# Localisation in a random ¹²C/¹³C chain: limits and scaling

## Setting and groups

I take a harmonic chain with nearest-neighbour springs $k$ and independent random masses $m_n=M+\delta_n$, with $\langle\delta_n\rangle=0$ and $\langle\delta_n^2\rangle=s^2$. At angular frequency $\omega$,

$$u_{n+1}+u_{n-1}=\left(2-\frac{m_n\omega^2}{k}\right)u_n .$$

My convention is $1/\xi=\gamma=\lim_{N\to\infty}N^{-1}\ln|u_N|$ for generic starting values. So $\xi$ counts sites and refers to amplitude. A transmission then decays typically as $e^{-2N/\xi}$.

The quantities $\omega,k,M,s$ contain two dimensions, mass and time. That leaves two groups,

$$x=\frac{\omega^2}{\omega_m^2}=\frac{M\omega^2}{4k},\qquad r=\frac{s}{M},$$

where $\omega_m=2\sqrt{k/M}$ is the band top of the chain with uniform mass $M$. For a given shape of the mass distribution, $\gamma=f(x,r)$. The spring constant sets the frequency scale and nothing else. Dimensions leave $f$ open, so I need the dynamics.

## Weak disorder inside the band

I set $2\cos q=2-M\omega^2/k$ and $\epsilon_n=\delta_n\omega^2/k$. The combination $P_n=u_n-e^{-iq}u_{n-1}$ obeys

$$P_{n+1}=e^{iq}P_n-\epsilon_nu_n .$$

For real $u_n$ I write $e^{iq}P_n=R_ne^{i\theta_n}$. Its imaginary part is $u_n\sin q$, so with $\mu_n=\epsilon_n/\sin q$

$$\frac{|P_{n+1}|^2}{|P_n|^2}=1-\mu_n\sin2\theta_n+\mu_n^2\sin^2\theta_n .$$

Half the logarithm, to second order, is

$$-\tfrac12\mu_n\sin2\theta_n+\tfrac12\mu_n^2\sin^2\theta_n-\tfrac14\mu_n^2\sin^22\theta_n .$$

The phase $\theta_n$ depends on earlier masses, so the linear term averages to zero. At leading order $\theta_n$ turns by $q$ per site. The averages of $e^{2i\theta}$ and $e^{4i\theta}$ then vanish, provided I stay away from $q=0,\ \pi/2,\ \pi$. What remains is $\langle\mu^2\rangle(\frac14-\frac18)=\langle\mu^2\rangle/8$. With $\sin^2q=4x(1-x)$,

$$\boxed{\frac1\xi=\frac{s^2\omega^2}{8kM(1-x)}=\frac{r^2}{2}\,\frac{x}{1-x}}$$

**Small $\omega$.** At order $s^2$,

$$\frac1\xi=\frac{\omega^2s^2}{8kM}\left(1+\frac{M\omega^2}{4k}+\dots\right).$$

The point $q=0$ does no harm as a limit: $\langle\mu^2\rangle\propto\omega^2$ while $q\propto\omega$, so the random kick accumulated during one phase turn vanishes with $\omega$.

**Large $\omega$.** The formula diverges at $x\to1$. There $q\to\pi$ and $e^{2iq}\to1$, so $e^{2i\theta_n}$ changes too slowly from site to site to average out, and I need another treatment.

## The band top

I put $u_n=(-1)^nv_n$, which gives

$$v_{n+1}+v_{n-1}-2v_n=(-E+\epsilon_n)v_n,\qquad E=4(1-x).$$

Near the top the noise variance is $D=\langle\epsilon_n^2\rangle=16r^2$. For $D\to0$ at fixed $e=E/D^{2/3}$ the solution varies over many sites, and I may use a continuous coordinate with white noise of strength $D$. Then $z=v'/v$ follows $z'=-z^2-E+\epsilon$, and its stationary density $p(z)$ with constant flux $J$ satisfies

$$(z^2+E)\,p+\frac D2\,\frac{dp}{dz}=J .$$

Integration gives

$$p(z)=\frac{2J}{D}\int_0^\infty dt\,\exp\left\{-\frac2D\left[t\left(z-\frac t2\right)^2+\frac{t^3}{12}+Et\right]\right\}.$$

The exponent $\gamma$ is the principal-value mean of $z$. For each $t$ the Gaussian is centred at $t/2$ and has a weight proportional to $t^{-1/2}$. With $t=D^{1/3}y^2$,

$$\gamma=D^{1/3}F(e),\qquad F(e)=\frac12\,\frac{\int_0^\infty y^2e^{-y^6/6-2ey^2}dy}{\int_0^\infty e^{-y^6/6-2ey^2}dy}.$$

The limits follow by expansion.

- Deep in the band, $e\gg1$: $F=\dfrac1{8e}\left(1-\dfrac{15}{64e^3}+\dots\right)$. The first term is $\gamma=D/(8E)=r^2/[2(1-x)]$, which joins the weak-disorder formula.
- At the top, $|e|\ll1$: $F=F_0-4F_0^2e+\dots$ with $F_0=\dfrac{6^{1/3}\sqrt\pi}{2\Gamma(1/6)}=$ 0.289. The slope uses $\Gamma(1/6)\Gamma(5/6)=2\pi$.
- Above the top, $-e\gg1$: $F=\sqrt{-e}-\dfrac1{8|e|}+\dots$. The first term is the evanescent decay of the uniform chain.

So at $\omega=\omega_m$ the length is finite,

$$\xi_{\rm top}=\frac{1}{F_0(16r^2)^{1/3}}\propto r^{-2/3},$$

and the crossover $e=1$ sits at $1-x=D^{2/3}/4=(16r^2)^{2/3}/4$.

The same reduction works at the bottom of the band, with $E=4x$ and $D=16r^2x^2$. Now $e^3=1/(4r^4x)$, which grows as $x\to0$. The noise shrinks faster than the band energy, so the bottom is perturbative while the top is not. The white-noise correction to $1/\xi$ there is the factor $1-\frac{15}{16}r^4x$. Large disorder would take over at $x\sim1/(4r^4)$.

## Concentration

For a fraction $c$ of ¹³C and $\Delta=m_{13}-m_{12}$,

$$r^2=\frac{c(1-c)\Delta^2}{(m_{12}+c\Delta)^2}.$$

- Small $c$: $r^2=c\left(\dfrac{\Delta}{m_{12}}\right)^2\left[1-c\left(1+\dfrac{2\Delta}{m_{12}}\right)+\dots\right]$.
- Small $a=1-c$: $r^2=a\left(\dfrac{\Delta}{m_{13}}\right)^2\left[1-a\left(1-\dfrac{2\Delta}{m_{13}}\right)+\dots\right]$.
- Between them, setting the derivative to zero gives $c=m_{12}/(m_{12}+m_{13})$ and $r^2_{\max}=\Delta^2/(4m_{12}m_{13})$.

With masses of 12 and 13.00335 amu the maximum lies at 48.0 percent ¹³C, with $r^2_{\max}=$ 0.00161. Then $4r^4<1$ at every composition, so $x\sim1/(4r^4)$ lies above the band and the large-disorder regime at the bottom is closed to this isotope pair.

## Which modes cross $N$ sites

I call a mode crossing when $N/\xi<1$. The weak-disorder formula turns this into

$$x<x_c=\frac{N_*}{N+N_*},\qquad N_*=\frac2{r^2}=\frac{2M^2}{s^2}.$$

Modes are spaced by $\pi/N$ in $q$, and $x=\sin^2(q/2)$. Their number is therefore

$$n_c=\frac{2N}{\pi}\arctan\sqrt{\frac{N_*}{N}} .$$

**Long chains, $N\gg N_*$:**

$$\omega_c=\sqrt{\frac{8kM}{s^2N}}\left(1-\frac{N_*}{2N}+\dots\right),\qquad n_c=\frac{2\sqrt2}{\pi}\,\frac Ms\,\sqrt N\left(1-\frac{N_*}{3N}+\dots\right).$$

The square root of $N$ comes with a prefactor $M/s$, which is large for weak disorder.

**Short chains, $N\ll N_*$:** $n_c=N\left[1-\dfrac2\pi\sqrt{\dfrac N{N_*}}+\dots\right]$. The modes lost are those near the band top.

**Very short chains:** the cut-off enters the top region $e\lesssim1$ when $2Nr^2\lesssim(16r^2)^{2/3}$, that is for $N\lesssim2^{5/3}r^{-2/3}$. This has the same scaling as $\xi_{\rm top}$. For $N\ll\xi_{\rm top}$ the whole band crosses.

At $N=N_*$ the cut-off falls on the excluded point $q=\pi/2$, so I read $N_*$ as a crossover scale.

## Numbers for the two compositions

I use an assumed spring constant of 500 N/m. Frequencies and conductances below are therefore those of the model. The values of $r$, $N_*$, $\xi_{\rm top}$ and the mode counts do not depend on this choice.

| | 1.1 percent ¹³C | 50 percent ¹³C |
|---|---|---|
| $r=s/M$ | 0.00871 | 0.0401 |
| $\omega_m$ (rad/s) | 3.17 × 10¹⁴ | 3.10 × 10¹⁴ |
| $\xi$ at $\omega=$ 1 × 10¹³ rad/s (sites) | 2.64 × 10⁷ | 1.20 × 10⁶ |
| $\xi_{\rm top}$ (sites) | 32.4 | 11.7 |
| $N_*$ (sites) | 2.63 × 10⁴ | 1240 |

The crossing modes $n_c$, with the bare law $\frac2\pi\sqrt{N_*N}$ in brackets:

| $N$ | 1.1 percent | 50 percent |
|---|---|---|
| 1000 | 878 (3270) | 534 (709) |
| 10000 | 6480 (1.03 × 10⁴) | 2160 (2240) |
| 1000000 | 1.02 × 10⁵ (1.03 × 10⁵) | 2.24 × 10⁴ (2.24 × 10⁴) |

At 1000 sites and the lower concentration the bare law returns more modes than the chain has. The square-root regime starts beyond $N_*$, and going from the lower to the higher concentration shortens $N_*$ by a factor 21.2.

The full arctangent count $n_c$ is set against the bare law $\frac2\pi\sqrt{N_*N}$ as the chain length varies, with the composition held at 1.1 or 50 percent ¹³C. Towards short chains the two full counts draw together and approach $n_c=N$, while the bare laws stay apart and overshoot. Well beyond its own $N_*$, marked by a vertical line, each full count merges with its bare law.

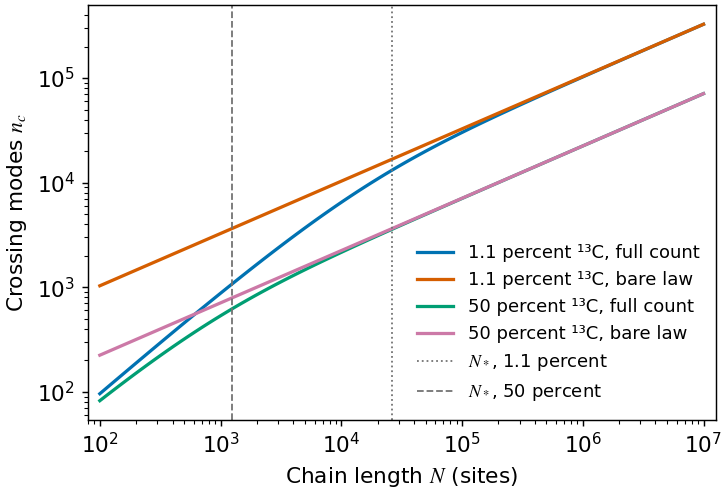

## Consequence for heat flow, and the role of temperature

I now assume leads that feed one polarisation without contact reflection, and replace the transmission by a step: 1 below $\omega_c$, 0 above. With $y=\hbar\omega/k_BT$ and $y_c=\hbar\omega_c/k_BT$, the Landauer conductance is

$$G=\frac{k_B^2T}{h}\int_0^{y_c}\frac{(y/2)^2}{\sinh^2(y/2)}\,dy .$$

- High $T$, $y_c\ll1$: $G=\dfrac{k_B\omega_c}{2\pi}\left(1-\dfrac{y_c^2}{36}+\dots\right)$.
- Low $T$, $y_c\gg1$: $G=\dfrac{\pi^2k_B^2T}{3h}\left[1-\dfrac3{\pi^2}(y_c^2+2y_c+2)e^{-y_c}+\dots\right]$.

The two leading terms meet at $k_BT_\times=3\hbar\omega_c/\pi^2$.

At fixed $T$ and $N\to\infty$, $y_c\to0$ and $G\propto N^{-1/2}$. The conductivity, proportional to $NG$, grows as $N^{1/2}$ under these lead conditions. At fixed $N$ and $T\to0$, $G$ loses its dependence on disorder.

The step is a choice, so I test it. In the long-chain, high-temperature limit the smooth form $e^{-2N/\xi}=e^{-2\omega^2/\omega_c^2}$ multiplies $G$ by $\sqrt{\pi/8}=$ 0.627. The prefactor moves and the power of $N$ stays.

For 1000000 sites at 300 K the step model gives:

| | 1.1 percent | 50 percent |
|---|---|---|
| $\omega_c$ (rad/s) | 5.07 × 10¹³ | 1.09 × 10¹³ |
| $y_c$ | 1.29 | 0.278 |
| $T_\times$ (K) | 118 | 25.4 |
| $G$ (W/K) | 1.07 × 10⁻¹⁰ | 2.40 × 10⁻¹¹ |

Both crossover temperatures lie below 300 K, so both chains are on the high-temperature side. The more disordered chain has the lower cut-off and the lower conductance.